# Exponential gap dependence and apparent barrier height: problems with solutions

**Conventions.** An electron of mass $m$ moves along $x$ between two electrodes, the sample and the tip of a tunnelling microscope. Its kinetic energy in each electrode is $E=\hbar^2k^2/2m$. In the vacuum gap of width $d$ the potential lies above the electron's total energy by $\varphi=\hbar^2\kappa^2/2m>0$. Both $k$ and $\kappa$ are positive. The tip displacement $z$ counts positive on retraction, so that $\mathrm{d}z=\mathrm{d}d$. The image potential is left out of the model.

## Problem 1. Transmission of a rectangular barrier (5 marks)

The potential is constant in each electrode, with the same $k$ on both sides, and $\varphi$ is constant for $0<x<d$. Find the transmission probability $T$.

**Solution.** For a wave of unit amplitude incident from the left, write

$$\psi=e^{ikx}+r\,e^{-ikx}\quad(x<0),\qquad \psi=t\,e^{ik(x-d)}\quad(x>d).$$

At $x=d$ the wave function and its derivative are $t$ and $ikt$. The solution inside the barrier with these two values is

$$\psi(x)=t\left[\cosh\kappa(d-x)-\frac{ik}{\kappa}\sinh\kappa(d-x)\right].$$

Continuity of $\psi$ and of $\psi'/(ik)$ at $x=0$ gives

$$1+r=t\left[\cosh\kappa d-\frac{ik}{\kappa}\sinh\kappa d\right],\qquad 1-r=t\left[\cosh\kappa d+\frac{i\kappa}{k}\sinh\kappa d\right].$$

Adding the two equations removes $r$:

$$\frac1t=\cosh\kappa d+\frac{i(\kappa^2-k^2)}{2k\kappa}\sinh\kappa d.$$

Because $k$ is the same on both sides, the ratio of transmitted to incident flux is $T=|t|^2$. With $\cosh^2=1+\sinh^2$ and $4k^2\kappa^2+(\kappa^2-k^2)^2=(k^2+\kappa^2)^2$, this becomes

$$\boxed{T=\left[1+\frac{(k^2+\kappa^2)^2}{4k^2\kappa^2}\sinh^2\kappa d\right]^{-1}}$$

## Problem 2. The wide gap (4 marks)

Find the form that $T$ approaches as $d\to\infty$ at fixed $k$ and $\kappa$, and the factor that separates it from the full result.

**Solution.** Define

$$A=\frac{(k^2+\kappa^2)^2}{4k^2\kappa^2}=\frac{(E+\varphi)^2}{4E\varphi}.$$

Since $(k^2-\kappa^2)^2\ge0$, $A\ge1$. Writing $\sinh^2\kappa d$ in exponentials gives

$$\frac1T=\frac A4\,e^{2\kappa d}\left[1+\left(\frac4A-2\right)e^{-2\kappa d}+e^{-4\kappa d}\right].$$

The square bracket tends to 1, so

$$\boxed{T\to\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}\,e^{-2\kappa d}}$$

The full $T$ is this limiting form divided by the square bracket. The prefactor equals $4/A$. It does not depend on $d$, and it reaches its largest value, 4, at $k=\kappa$.

## Problem 3. From the current to a barrier height (5 marks)

The electrodes are coupled through one transverse mode, electrons cross the gap coherently and without interaction, and the temperature is zero. Relate the slope of $\ln I$ to $\varphi$ for a small fixed bias $V$ and a wide gap.

**Solution.** Under these conditions the Landauer formula holds. To first order in $V$, with both spin directions counted, it reads

$$I=\frac{2e^2}{h}\,T(E_F)\,V,$$

where $E_F$ is the kinetic energy at the Fermi level. From here on, $k$, $\kappa$ and $\varphi$ are taken at that level, so $\varphi$ is the height of the vacuum barrier above the Fermi level.

At fixed $V$ the factor in front of $T$ is constant, and so is the prefactor found in Problem 2. For the wide gap,

$$\frac{\mathrm d\ln I}{\mathrm dz}=-2\kappa=-\frac{2\sqrt{2m\varphi}}{\hbar}.$$

Inserting the constants gives $\kappa=\kappa_1\sqrt{\varphi/\text{eV}}$ with $\kappa_1=$ 0.512 Å⁻¹.

Solving the slope for $\varphi$ suggests a definition that can be applied to any current–distance curve, the **apparent barrier height**

$$\boxed{\varphi_A=\frac{\hbar^2}{8m}\left(\frac{\mathrm d\ln I}{\mathrm dz}\right)^2}$$

The coefficient $\hbar^2/8m$ is 0.952 eV Å². With the slope in Å⁻¹, its square times this coefficient is therefore $\varphi_A$ in eV. For the rectangular barrier $\varphi_A\to\varphi$ as $d\to\infty$.

## Problem 4. The gap of finite width (5 marks)

Keep the full $T$ of Problem 1. Find $\varphi_A/\varphi$ and decide when $\varphi_A$ lies below $\varphi$.

**Solution.** Differentiating $\ln T=-\ln(1+A\sinh^2\kappa d)$ with respect to $d$ gives

$$\frac{\mathrm d\ln I}{\mathrm dz}=-2\kappa\,\rho,\qquad \rho=\frac{A\sinh\kappa d\,\cosh\kappa d}{1+A\sinh^2\kappa d}.$$

By the definition of $\varphi_A$,

$$\boxed{\frac{\varphi_A}{\varphi}=\rho^2}$$

To compare $\rho$ with 1, use $\cosh\kappa d-\sinh\kappa d=e^{-\kappa d}$:

$$\rho-1=\frac{\tfrac A2\left(1-e^{-2\kappa d}\right)-1}{1+A\sinh^2\kappa d}.$$

The denominator is positive, so the numerator decides the sign.

- If $A\le2$, the numerator is negative at every finite $d$, and $\varphi_A<\varphi$.
- If $A>2$, the numerator is positive once $e^{-2\kappa d}<1-2/A$. Beyond that width $\varphi_A>\varphi$, and $\varphi_A$ returns to $\varphi$ as $d\to\infty$.

In terms of energies, $A\le2$ means $(E_F/\varphi)^2-6E_F/\varphi+1\le0$, that is,

$$3-2\sqrt2\le \frac{E_F}{\varphi}\le3+2\sqrt2.$$

How does the apparent barrier height approach $\varphi$ as the gap widens? The ratio $\varphi_A/\varphi$ is plotted against $\kappa d$, with $A$ held fixed at 1, 2 and 4. For $A=1$ and $A=2$ it rises towards 1 from below, whereas for $A=4$ it crosses 1, passes through a maximum and returns to 1 from above.

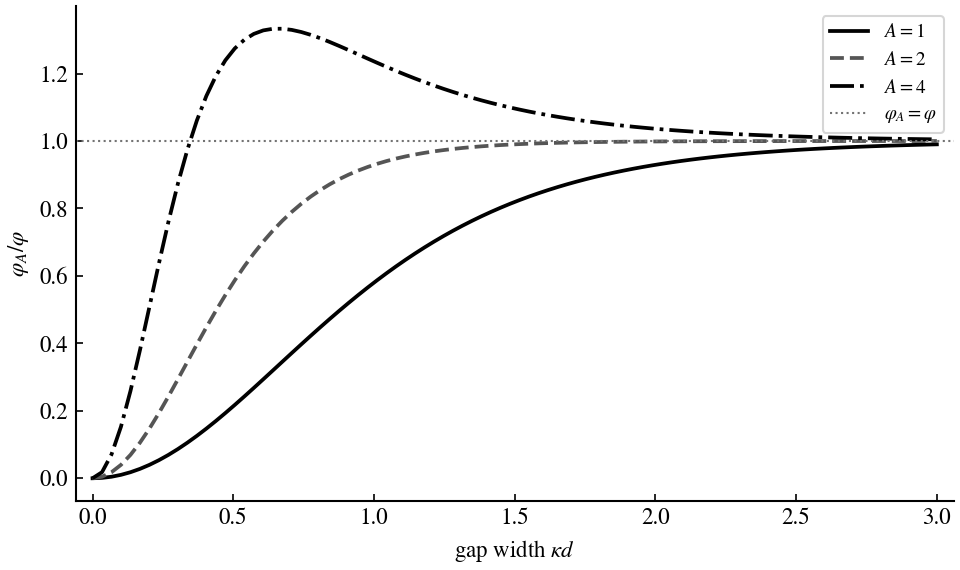

## Problem 5. Sample and tip with different work functions (6 marks)

The sample has work function $\varphi_s$ and the tip $\varphi_t>\varphi_s$. The Fermi levels coincide to leading order in the bias, and the contact potential difference drops linearly across the gap. Use the WKB form $T=D\exp\left(-2\int_0^d\kappa(x)\,\mathrm dx\right)$ with $D$ taken as independent of $d$. Find $\varphi_A$, and invert the result for $\varphi_s$.

**Solution.** The barrier above the Fermi level is

$$\varphi(x)=\varphi_s+(\varphi_t-\varphi_s)\frac xd.$$

With $u=x/d$ the exponent becomes

$$2\int_0^d\kappa\,\mathrm dx=\frac{2\sqrt{2m}}{\hbar}\,d\int_0^1\sqrt{\varphi_s+(\varphi_t-\varphi_s)u}\;\mathrm du.$$

It is proportional to $d$, so $\ln I$ is a straight line in $z$. The definition of $\varphi_A$ then makes $\sqrt{\varphi_A}$ the mean of $\sqrt{\varphi}$ over the gap:

$$\sqrt{\varphi_A}=\frac23\,\frac{\varphi_t^{3/2}-\varphi_s^{3/2}}{\varphi_t-\varphi_s}.$$

With $a=\sqrt{\varphi_s}$ and $b=\sqrt{\varphi_t}$, cancelling the common factor $b-a$ gives

$$\boxed{\varphi_A=\frac49\left(\frac{a^2+ab+b^2}{a+b}\right)^2}$$

Two bounds follow. Since $\varphi(x)>\varphi_s$ inside the gap, $\varphi_A>\varphi_s$. The Cauchy–Schwarz inequality says that the squared mean of $\sqrt\varphi$ is at most the mean of $\varphi$, so $\varphi_A\le(\varphi_s+\varphi_t)/2$.

For the inversion put $s=\tfrac32\sqrt{\varphi_A}$. Then $a^2+ab+b^2=s(a+b)$, or

$$a^2-(s-b)a-b(s-b)=0.$$

For $s>b$ the product of the roots is negative, so there is one positive root:

$$\boxed{\sqrt{\varphi_s}=\frac{(s-b)+\sqrt{(s-b)(s+3b)}}{2}}$$

## Problem 6. A caesium-covered tungsten surface (10 marks)

A tungsten contact film covered with caesium is modelled by an assumed work function $\varphi_s=$ 1.6 eV.

(a) The tip carries the same covering, and its work function equals $\varphi_s$. Find the current's dependence on the gap in the wide-gap limit. Then find $\varphi_A$ from the full $T$ at an assumed gap of 5 Å, with an assumed $E_F=$ 5 eV in both electrodes.

(b) The tip is bare, with an assumed work function $\varphi_t=$ 4.5 eV. Find $\varphi_A$ and the current's dependence on the gap.

(c) In an invented reading with the bare tip of part (b), the current falls from 1 nA to 0.17 nA when the tip is retracted by 1 Å at fixed bias. Treat $\varphi_s$ as unknown and determine it.

**Solution (a).** Equal work functions give a rectangular barrier of height $\varphi_s$. Problem 3 yields

$$\kappa=\frac{\sqrt{2m\varphi_s}}{\hbar},$$

which is 0.648 Å⁻¹. The slope of $\ln I$ is $-2\kappa$, or −1.30 Å⁻¹. Retraction by 1 Å divides the current by 3.65, and a tenfold decrease takes $\ln10/(2\kappa)=$ 1.78 Å.

At the stated gap, $\kappa d=$ 3.24 and $A=$ 1.36. The full transmission is 0.00450, and its wide-gap form gives 0.00451. From Problem 4,

$$\varphi_A=\varphi_s\,\rho^2,$$

which is 1.595 eV. This is below $\varphi_s$ by 0.29 %. The sign agrees with the rule of Problem 4, because $A<2$.

**Solution (b).** The barrier now rises from $\varphi_s$ at the film to $\varphi_t$ at the tip. Problem 5 gives $\varphi_A=$ 2.99 eV, between $\varphi_s$ and the arithmetic mean 3.05 eV. The slope of $\ln I$ is

$$-\frac{2\sqrt{2m\varphi_A}}{\hbar},$$

or −1.77 Å⁻¹. Retraction by 1 Å divides the current by 5.88. The film is the same as in part (a), yet the current falls more steeply, because the tip's work function enters the barrier.

**Solution (c).** In the model of Problem 5 $\ln I$ is linear in $z$, so the two currents suffice for the slope:

$$\frac{\mathrm d\ln I}{\mathrm dz}=\frac{\ln(I_2/I_1)}{\Delta z}.$$

This is −1.77 Å⁻¹, and the definition of Problem 3 gives $\varphi_A=$ 2.99 eV. The inversion formula requires $s>b$. Here $s=$ 2.59 and $b=$ 2.12, both in eV$^{1/2}$, so the condition is met. The formula returns

$$\varphi_s=\left[\frac{(s-b)+\sqrt{(s-b)(s+3b)}}{2}\right]^2,$$

which is **1.60 eV**.

The upper bound of Problem 5 provides a check: $\varphi_s\ge2\varphi_A-\varphi_t=$ 1.48 eV, which the result satisfies. Reading $\varphi_A$ itself as the film's work function would overestimate it by 1.39 eV. In this model, $\varphi_A$ equals the work function of the film when the tip has the same work function and the gap is wide; with the bare tip, $\varphi_t$ must be known before $\varphi_s$ can be extracted.